Impact overlap when the gas flux is compressed

Student: In a reactive molecular dynamics run of atomic layer deposition, I want many precursor impacts in little simulated time. If I multiply the pressure by C, impacts come C times as often. Isn't that the same process on a faster clock?

Lecturer: It would be if every rate were multiplied by C. Pressure multiplies the impact rate r, while the reaction rate k of a molecule already on the surface stays where temperature and the surface put it. Measure time in units of the mean gap between impacts, 1/r, and the reaction rate becomes k/r. This number falls by the factor C, so the order of events can change.

Student: Then quantify the change. What are you assuming?

Lecturer: Five premises.

1. The gas is ideal, with pressure p, temperature T and molecular mass m. Molecules approaching the surface have the Maxwell velocity distribution of that gas.
2. One flat face of area A is exposed, and the reservoir keeps p and T constant.
3. Impacts form a Poisson process: numbers of impacts in disjoint time intervals are independent, and a short interval dt contains one impact with probability r dt, up to terms that vanish faster than dt.
4. An impact at time 0 leaves a surface complex, meaning an adsorbed precursor molecule that has not yet reacted. While it is undisturbed, it reacts with constant probability k per unit time.
5. The complex's undisturbed reaction time is independent of later impacts.

"Overlap" means that at least one further molecule hits the cell before this complex reacts.

Student: Start with r. Where does the square root come from?

Lecturer: From counting molecules that can reach the face. Let n be the number density and v > 0 the velocity component towards the surface. Its distribution is

f(v) = √(m/(2πk_BT)) exp(−mv²/(2k_BT)).

During dt, molecules with component v arrive from a layer of thickness v dt. The layer has volume A v dt, so the number arriving with components between v and v + dv is n A v dt f(v) dv. Divide by A dt and integrate over approaching molecules:

J = n ∫₀^∞ v f(v) dv.

Since ∫₀^∞ v exp(−mv²/(2k_BT)) dv = k_BT/m, this becomes

J = n √(m/(2πk_BT)) · k_BT/m = n √(k_BT/(2πm)).

The ideal gas law gives n = p/(k_BT). Therefore

J = p/√(2πmk_BT),
r = JA = pA/√(2πmk_BT).

At fixed T, m and A, the impact rate is proportional to p.

Student: The complex was itself made by an impact. Doesn't that tell me something about when the next one comes?

Lecturer: Premise 3 says no: the count after time 0 is independent of what happened up to time 0. Let S(t) be the probability of no further impact by time t. To have none by t + dt, there must be none by t and none in the next dt:

S(t + dt) = S(t)(1 − r dt), to first order in dt.

Hence dS/dt = −rS. With S(0) = 1,

S(t) = e^(−rt).

The same argument with k in place of r gives e^(−kt) for the probability that an undisturbed complex is still unreacted at t. Its reaction-time density is minus the derivative, k e^(−kt).

Student: So now I compare the two mean times, 1/r and 1/k?

Lecturer: The means alone don't give the probability of the order. Fix the reaction time at t first. The probability that an impact came earlier is 1 − e^(−rt). Premise 5 lets us average this over the reaction-time density:

P = ∫₀^∞ k e^(−kt) (1 − e^(−rt)) dt
  = ∫₀^∞ k e^(−kt) dt − ∫₀^∞ k e^(−(r+k)t) dt
  = 1 − k/(r + k)
  = r/(r + k).

That is the overlap probability for the whole cell. Its complement, k/(r + k), is the probability that reaction comes first.

Student: Your average uses the undisturbed reaction time. But the second impact could change the reaction rate. Haven't you assumed away the very disturbance I'm worried about?

Lecturer: No, because the event ends at the first further impact. Up to that moment the complex is undisturbed, so its rate is k. Whatever happens afterwards cannot change which event came first.

Student: Suppose I find the complex at age s instead of watching it from birth. Surely an old complex has less time left?

Lecturer: Not under premise 4. Given survival to age s, the probability of surviving a further time t is

e^(−k(s+t))/e^(−ks) = e^(−kt).

The future impacts are also independent of the past. The race restarts with the same two rates, and P is again r/(r + k).

Student: What if the complex can desorb as well as react?

Lecturer: Give desorption a constant rate d, independent of the impacts. The probability that the complex is still present and unreacted at t is e^(−(k+d)t). The next impact has density r e^(−rt), so the probability that it finds the complex there is

∫₀^∞ r e^(−rt) e^(−(k+d)t) dt = r/(r + k + d).

For the rest of our discussion I set d = 0.

Student: And if the reaction time isn't exponential? A reaction with several steps could have another distribution.

Lecturer: Call the random reaction time τ, with mean 1/k. Conditioning on τ as before gives

P = 1 − ⟨e^(−rτ)⟩,

where the brackets denote an average over τ. The exponential is convex, so Jensen's inequality gives ⟨e^(−rτ)⟩ ≥ e^(−r/k). Thus

P ≤ 1 − e^(−r/k) ≤ r/k.

The formula r/(r + k) needs the exponential distribution. The bound r/k needs only the mean and independence from the impacts. It shows that r ≪ k makes overlap rare for any such distribution.

Student: Good, so I have my rule. A compressed run is faithful exactly when r ≪ k.

Lecturer: Test that rule by enlarging the cell. Keep p, T and the surface chemistry fixed, and let A grow. Then r = JA grows without bound and P approaches 1. Has the chemistry at one site changed?

Student: No. The extra impacts land far away. But then what does P tell me?

Lecturer: It tells you whether impacts on the cell are handled one at a time. A change in the complex's fate requires an impact that can influence it. Add a sixth premise: impacts influence the complex only if they land within a surrounding area a ≤ A. Also let each impact position be uniform over the cell and independent of the others. An impact then lands in a with probability q = a/A.

Student: Is the stream of local impacts still Poisson? I've thrown most of the impacts away.

Lecturer: Yes. In time t the cell receives j impacts with probability e^(−rt)(rt)^j/j!, and all j miss the area a with probability (1 − q)^j. The probability of no local impact is therefore

Σ_(j=0)^∞ e^(−rt) (rt)^j (1 − q)^j/j!
  = e^(−rt) e^(rt(1−q))
  = e^(−qrt).

Counts in disjoint intervals remain independent because the positions are independent. The local stream is Poisson with rate

r_a = qr = Ja.

The same race now gives the local overlap probability

P_a = r_a/(r_a + k) = Ja/(Ja + k).

The cell area has cancelled.

Student: You've shown how often a local impact comes too early. How does that limit the error in the chemistry?

Lecturer: Compare a high-pressure and a low-pressure run at the same temperature, each starting with the same complex and local surroundings. Construct the low-pressure impact stream by keeping each high-pressure impact independently with probability p_low/p_high. The sum we just did, with q equal to this ratio, shows that the retained stream has the correct lower rate.

Let the two complexes also share the same random internal motion until the first local impact in the high-pressure stream. If reaction comes before that impact, neither complex has been disturbed, and both give the same outcome. Their outcomes can differ only if the impact comes first. So, for any possible reaction outcome X,

|Prob_high(X) − Prob_low(X)| ≤ P_a(high).

Small local overlap is therefore sufficient to preserve the fate of this complex.

Student: Sufficient, but perhaps far too strict. The second molecule might bounce off and do nothing.

Lecturer: Right. If local impacts do nothing, the fate is unchanged even when P_a is close to 1. So r ≪ k is not a necessary condition for faithful chemistry in general. Now take the opposite model: the first local impact diverts the complex into a different reaction path. The diverted fraction is then exactly P_a. Requiring it to be at most ε gives

r_a/(r_a + k) ≤ ε
r_a(1 − ε) ≤ εk
r_a ≤ εk/(1 − ε), for 0 < ε < 1.

In this diverting model, a small diverted fraction does require r_a ≪ k.

Student: Then at least r_a ≪ k protects me in every case covered by the sixth premise.

Lecturer: It protects the first reaction of the complex. Suppose the surface must then relax, with constant rate w, before another local impact. The two waiting times t and u are independent, and no impact may come during t + u. The probability of that is

∫₀^∞ ∫₀^∞ k e^(−kt) w e^(−wu) e^(−r_a(t+u)) du dt
  = [k/(r_a + k)] [w/(r_a + w)].

The probability of an impact before both steps finish is

P_2 = 1 − kw/[(r_a + k)(r_a + w)].

Because k/(r_a + k) < 1, P_2 is larger than r_a/(r_a + w). If relaxation is slow compared with local impacts, P_2 is close to 1 even when r_a ≪ k. Every step that must finish between impacts has to enter the comparison.

Student: So I should separate three statements. The cell formula tells me whether impacts overlap anywhere. The local formula bounds the change in one complex's fate. And later slow steps need their own test.

Lecturer: Yes. Now put numbers into the first two.

Student: Trimethylaluminium, Al(CH₃)₃, at an artificial 10 bar. I'll take T = 500 K and an exposed cell area of 4 nm².

Lecturer: Treat the gas as ideal and made of single molecules with mass 72.09 amu. For the surface model, use an assumed reaction rate k = 10⁹ s⁻¹ and an assumed influence area a = 0.5 nm². The overlap probabilities below belong to this model.

Student: The flux is

J = p/√(2πmk_BT) = 13.9 nm⁻² ns⁻¹.

Multiplying by the cell area gives

r = 5.55 × 10¹⁰ s⁻¹,

so the mean gap between impacts is 18.0 ps. The mean reaction time is 1000 ps. The overlap probability is

P = r/(r + k) = 0.982.

Lecturer: How many further impacts come during one reaction time, on average?

Student: For a fixed time t the mean number is rt. Averaging t gives r/k = 55.5. But you'll say that most of those may be too far away.

Lecturer: Then use the influence area.

Student: The local rate is r_a = Ja = 6.94 × 10⁹ s⁻¹, which gives

P_a = r_a/(r_a + k) = 0.874.

In the diverting model, that is the fraction of complexes sent down the other path.

Lecturer: Compare it with a run at 10 Pa, with the same temperature and surface.

Student: There the diverted fraction is 6.94 × 10⁻⁵. The run at 10 bar supplies impacts 1.00 × 10⁵ times as fast, but it changes the reaction path in this model.

Lecturer: How far could you raise the pressure if the diverted fraction may be at most ε = 0.05?

Student: I set Ja = εk/(1 − ε) and solve for p:

p_max = [ε/(1 − ε)] k √(2πmk_BT)/a = 7580 Pa.

If I also want at most that probability of overlap anywhere on the cell, I replace a by A and get 948 Pa. The artificial 10 bar exceeds both limits.

Local overlap is less likely than overlap anywhere on the cell at every pressure plotted here, with T = 500 K, A = 4 nm², a = 0.5 nm² and k = 10⁹ s⁻¹ held fixed. Both probabilities first grow in proportion to p and then level off towards 1. The local curve reaches the tolerance ε at a pressure 8 times that of the cell curve, and the compressed run lies beyond both crossings.

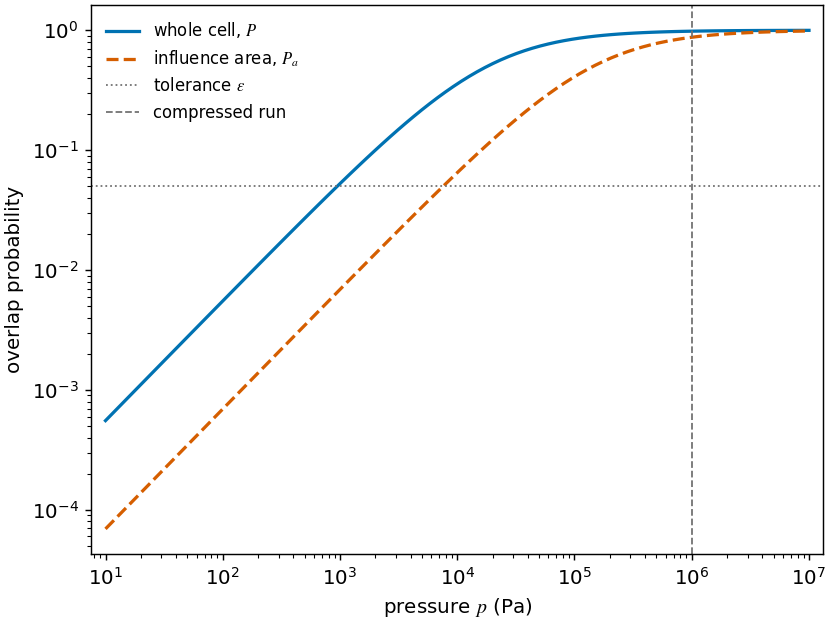

Lecturer: So, for the diverting model, the compressed run fails the stated tolerance. The reason is the local race between Ja and k.